ELECTRON COUNTS AT CONTACT OF THE FERMI SPHERE WITH A ZONE FACE (MOTT AND JONES)

1. STATEMENT

Let z be the number of valence electrons per atom, written e/a in alloy work. Let the crystal be cubic with cube edge a and A atoms per cube, and let

G = (2π/a)(h, k, l), M = h² + k² + l², G = |G| = 2π√M/a.

The zone face that belongs to G is the plane through G/2 perpendicular to G. Free electrons at zero temperature fill a sphere of radius kF. The sphere touches this face when 2kF = G, and this happens at the electron count

z* = (π/3) M^(3/2)/A.

For three cubic structures of the Hume-Rothery sequence this gives:

fcc, faces 111: M = 3, A = 4, z* = π√3/4 = 1.360
bcc, faces 110: M = 2, A = 2, z* = π√2/3 = 1.481
γ phase, faces 330 and 411: M = 18, A = 52, z* = 1.538

At any other count the sphere has the relative size

y = 2kF/G = (z/z*)^(1/3).

The cube edge has dropped out of z* and of y. A uniform compression at fixed structure and fixed z therefore leaves the relative size of sphere and zone unchanged.

The same counts have an energetic meaning. Let a weak periodic potential with wavevector G act on the electrons. To second order in the potential, the energy gained per added electron is largest at z = z*, where it diverges logarithmically.

Section 3 proves the counts by geometry in reciprocal space. Section 4 obtains them from the energy.

2. COPPER WITH GALLIUM, GERMANIUM AND TIN

Take copper, as used for wiring, as the host of a substitutional alloy. The model assigns each atom a fixed number of valence electrons. The assumed numbers are 1 for Cu, 3 for Ga, 4 for Ge and 4 for Sn. With atomic fractions x of the solutes, the count is

z = 1 + 2x(Ga) + 3x(Ge) + 3x(Sn).

Contact in a given structure thus fixes one linear combination of the three fractions:

2x(Ga) + 3[x(Ge) + x(Sn)] = z* − 1.

For a single solute of valence Z the fraction at contact is x* = (z* − 1)/(Z − 1). In atomic percent the model gives:

fcc, 111: Ga 18.0, Ge 12.0, Sn 12.0
bcc, 110: Ga 24.0, Ge 16.0, Sn 16.0
γ, 330 and 411: Ga 26.9, Ge 17.9, Sn 17.9

Germanium and tin share their entries because they were given the same valence. In each structure the gallium entry is 3/2 times the germanium entry, since the added electrons per solute atom are 2 and 3.

These are compositions of contact. A solubility limit follows from equal chemical potentials in two coexisting phases, a condition that the count alone does not contain.

Worked example. A film holds 10¹⁸ copper atoms and 10¹⁷ germanium atoms per cm². Let them form one uniform fcc solution.

The germanium fraction is 9.09 atomic percent, so z = 1.273. The relative size of the sphere is y = (z/z*)^(1/3) = 0.9781, compared with 0.9025 for the model of pure copper. The sphere has grown but does not yet touch the 111 faces.

At contact the ratio of germanium to copper atoms is x*/(1 − x*). For the same amount of copper this requires 1.37 × 10¹⁷ germanium atoms per cm², which is 3.65 × 10¹⁶ per cm² more than the film holds.

3. FIRST DERIVATION: SPHERES IN RECIPROCAL SPACE

The volume that holds two electrons per atom

Impose periodic boundary conditions on a crystal of volume Ω. The allowed wavevectors then have density Ω/(2π)³ in k-space, and by the Pauli principle each of them holds two electrons of opposite spin. The crystal contains AΩ/a³ atoms. Two electrons per atom therefore need the k-space volume

B = (AΩ/a³) · (2π)³/Ω = A(2π/a)³.

When the primitive cell contains one atom, as in fcc and bcc, B is also the volume of the first Brillouin zone.

The sphere that touches

The face of G is the set of points k with k·G = G²/2. Its distance from the origin is G/2, and its nearest point is G/2 itself. A sphere about the origin with radius G/2 is therefore tangent to the face at that point.

It remains to show that no other face of the zone cuts this point off. Let G' belong to another face, with |G'| ≥ |G|. The point G/2 lies on the inner side of that face, or on it, if (G/2)·G' ≤ G'²/2. This holds because

G·G' ≤ |G||G'| ≤ |G'|².

So the sphere of radius G/2 is inscribed in the zone bounded by the faces of G and of all vectors that are at least as long.

The count

The inscribed sphere has the volume (4π/3)(G/2)³. Two electrons per atom correspond to B, hence

z* = 2 · (4π/3)(G/2)³ / B.

With G/2 = π√M/a the factors of a cancel:

z* = 2 · (4π/3) · π³M^(3/2) / (8π³A) = (π/3) M^(3/2)/A.

fcc and bcc: a packing fraction

For fcc, referred to the cube, the indices h, k, l of a reciprocal-lattice vector are all odd or all even. The smallest nonzero M is 3 for odd indices and 4 for even ones. The shortest vectors are therefore of type 111.

For bcc the sum h + k + l is even. M = 1 would need a single index ±1 and hence an odd sum, so the smallest value is M = 2, of type 110.

Now place a sphere of radius G/2 on every reciprocal-lattice point, where G is the shortest vector. Neighbouring spheres touch without overlap, and each primitive cell of the reciprocal lattice owns one sphere. The ratio of sphere volume to B is thus the packing fraction f of the reciprocal lattice, and

z* = 2f.

The reciprocal lattice of fcc is bcc, whose packing fraction is f = π√3/8. The reciprocal lattice of bcc is fcc, with f = π√2/6. Doubling gives π√3/4 and π√2/3, as stated.

The γ phase

The cube now contains 52 atoms, and there are reciprocal-lattice vectors shorter than 330. The premise here is that the potential has large Fourier coefficients for the types 330 and 411. The zone is then taken as the polyhedron bounded by the faces of these vectors alone.

Both types have the same length, because 3² + 3² + 0² = 4² + 1² + 1² = 18. There are 3·2² vectors of type 330 and 3·2³ of type 411, and one sphere touches all of their faces at once. The inequality G·G' ≤ |G'|² applies again, since it needs |G'| ≥ |G| and all these lengths are equal. Wavevectors are labelled in the extended scheme, so the sphere may exceed the first Brillouin zone. The formula z* = (π/3) M^(3/2)/A then gives

z* = π · 18^(3/2) / (3 · 52) = 1.538.

This completes the first derivation.

4. SECOND DERIVATION: ENERGY GAINED PER ADDED ELECTRON

This route uses neither zones nor cells of the reciprocal lattice. It starts from one Fourier component of the potential and asks at which electron density an added electron gains most from it.

The shift of one level

Let independent electrons of mass m move in the potential

U(r) = V [exp(iG·r) + exp(−iG·r)],

with real V. Its mean is zero, so there is no first-order energy. The plane wave k is coupled to k + G and to k − G, each with matrix element V. Let κ be the component of k along G. The component perpendicular to G is common to all three waves and drops out of the energy differences:

ε(k) − ε(k ± G) = −(ħ²/2m)(G² ± 2Gκ).

Define s = 2κ/G and E0 = ħ²G²/(8m), the free-electron energy at wavenumber G/2. The differences become −4E0(1 ± s), and second-order perturbation theory gives the shift

δ(s) = −(V²/4E0)[1/(1 + s) + 1/(1 − s)] = −(V²/2E0) / (1 − s²).

The count by slices

Cut the occupied region into slices of constant κ. Each slice is a two-dimensional electron gas that fills a disc of squared radius kF² − κ². With two spins it holds (kF² − κ²)/(2π) electrons per area. Summing over κ with density 1/(2π) per length gives the electron density

n = ∫ from −kF to kF of (kF² − κ²)/(4π²) dκ = kF³/(3π²).

The energy and its slope

Let u be the second-order energy per volume. It is the sum of δ over the occupied states:

u = ∫ from −kF to kF of δ (kF² − κ²)/(4π²) dκ.

If two coupled states are both occupied, their contributions V²/(ε₁ − ε₂) and V²/(ε₂ − ε₁) cancel. For kF > G/2 the integral is therefore a principal value at s = ±1.

Now add electrons while G and V stay fixed. In both integrals the weight kF² − κ² vanishes at the limits, so the derivative acts on the weight alone:

dn/dkF = (kF/2π²) ∫ dκ, du/dkF = (kF/2π²) ∫ δ dκ.

Their quotient is the energy per added electron. It equals the plain average of δ over −kF < κ < kF. With y = 2kF/G,

du/dn = −(V²/2E0) S(y),
S(y) = (1/y) ∫ from 0 to y of ds/(1 − s²) = (1/2y) ln|(1 + y)/(1 − y)|.

The maximum

Expand the logarithm on both sides of y = 1, with j = 0, 1, 2, …:

y < 1: S = Σ y^(2j)/(2j + 1),
y > 1: S = Σ y^(−2j−2)/(2j + 1).

All terms are positive. The first series rises with y from the value 1 at y = 0, and the second falls with y. Both diverge as y → 1. The energy gained per added electron thus has its single maximum at y = 1, that is, at 2kF = G.

For the fcc copper model S is 1.65 without solute and 2.30 for the film of section 2. These values belong to the 111 component of the potential.

From density to electrons per atom

The potential repeats along G with the period d = 2π/G. At the maximum kF = G/2 = π/d, and the count by slices gives

n* = (π/3)/d³.

Contact therefore means π/3 electrons in a cube of edge d. In a cubic crystal d = a/√M, and the density of atoms is A/a³. Division yields

z* = n*a³/A = (π/3) M^(3/2)/A.

This is the result of section 3. Inserting M and A for the three structures gives the three counts of the statement.

A crystal potential contains several pairs ±G of equal length. In second order each pair contributes its own V² times the same function S(y), because the occupied region is a sphere. The sum diverges at the same y = 1, so the whole family of faces shares one count.

S(y), the energy gained per added electron in units of V²/2E0, is plotted against z for the three structures, with y = (z/z*)^(1/3) and with G and V held fixed for each curve. The peaks stand at the contact counts 1.360 for fcc, 1.481 for bcc and 1.538 for the γ phase. Each peak marks a logarithmic divergence, so its drawn height is not a physical maximum.

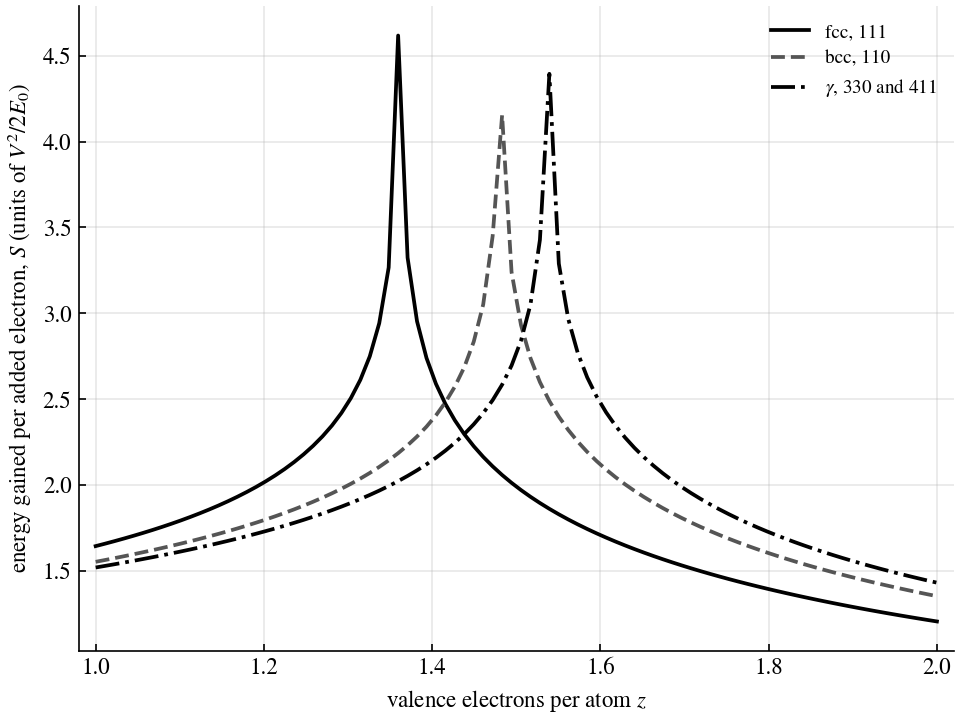

The energy itself

Carrying out the integral for u gives

u = −(3/4)(V²n*/E0) { y + [(y² − 1)/2] ln|(1 + y)/(1 − y)| }.

At y = 1 the logarithmic term vanishes, and the energy per electron is u/n* = −(3/4)(V²/E0). The energy is finite at contact, while its slope diverges.

This has a consequence for competing structures. Compare two structures with equal volume per atom, so that their free-electron energies agree at each z. Let each have one family of Fourier components, with different contact counts. At the contact count of the first structure, its second-order energy falls with infinite slope and that of the second has a finite slope. The energy of the first relative to the second therefore decreases through contact. Contact marks the steepest gain of the first structure, and the minimum of its relative energy does not lie there.

With equal volumes per atom, contact occurs in the order fcc, bcc, γ as z rises.

5. WHAT EACH ROUTE ASSUMES

Common to both routes:
– The electrons are independent, and the Pauli principle gives two per wavevector.
– The occupied region is the free-electron sphere at zero temperature.
– The crystal is cubic and large enough for sums over k to become integrals.
– For the alloys of section 2, each atom contributes its assumed valence and the solutes are spread uniformly.

The geometric route adds:
– A choice of faces. For fcc and bcc the shortest reciprocal-lattice vectors make it. For the γ phase it is the premise that 330 and 411 carry large Fourier coefficients.
– No strength of the potential and no electron mass, since the derivation compares volumes alone.

The energetic route adds:
– A parabolic free-electron energy ħ²k²/2m. The mass sets E0 but cancels from z*.
– A nonzero Fourier coefficient V for the chosen G, kept to second order. The logarithmic divergence is a property of this order.
– Fixed G and fixed V while the electron number changes.

The first route identifies the count at which sphere and face meet. The second identifies the count at which an added electron gains most energy from the potential. Under the common premises both are z* = (π/3) M^(3/2)/A.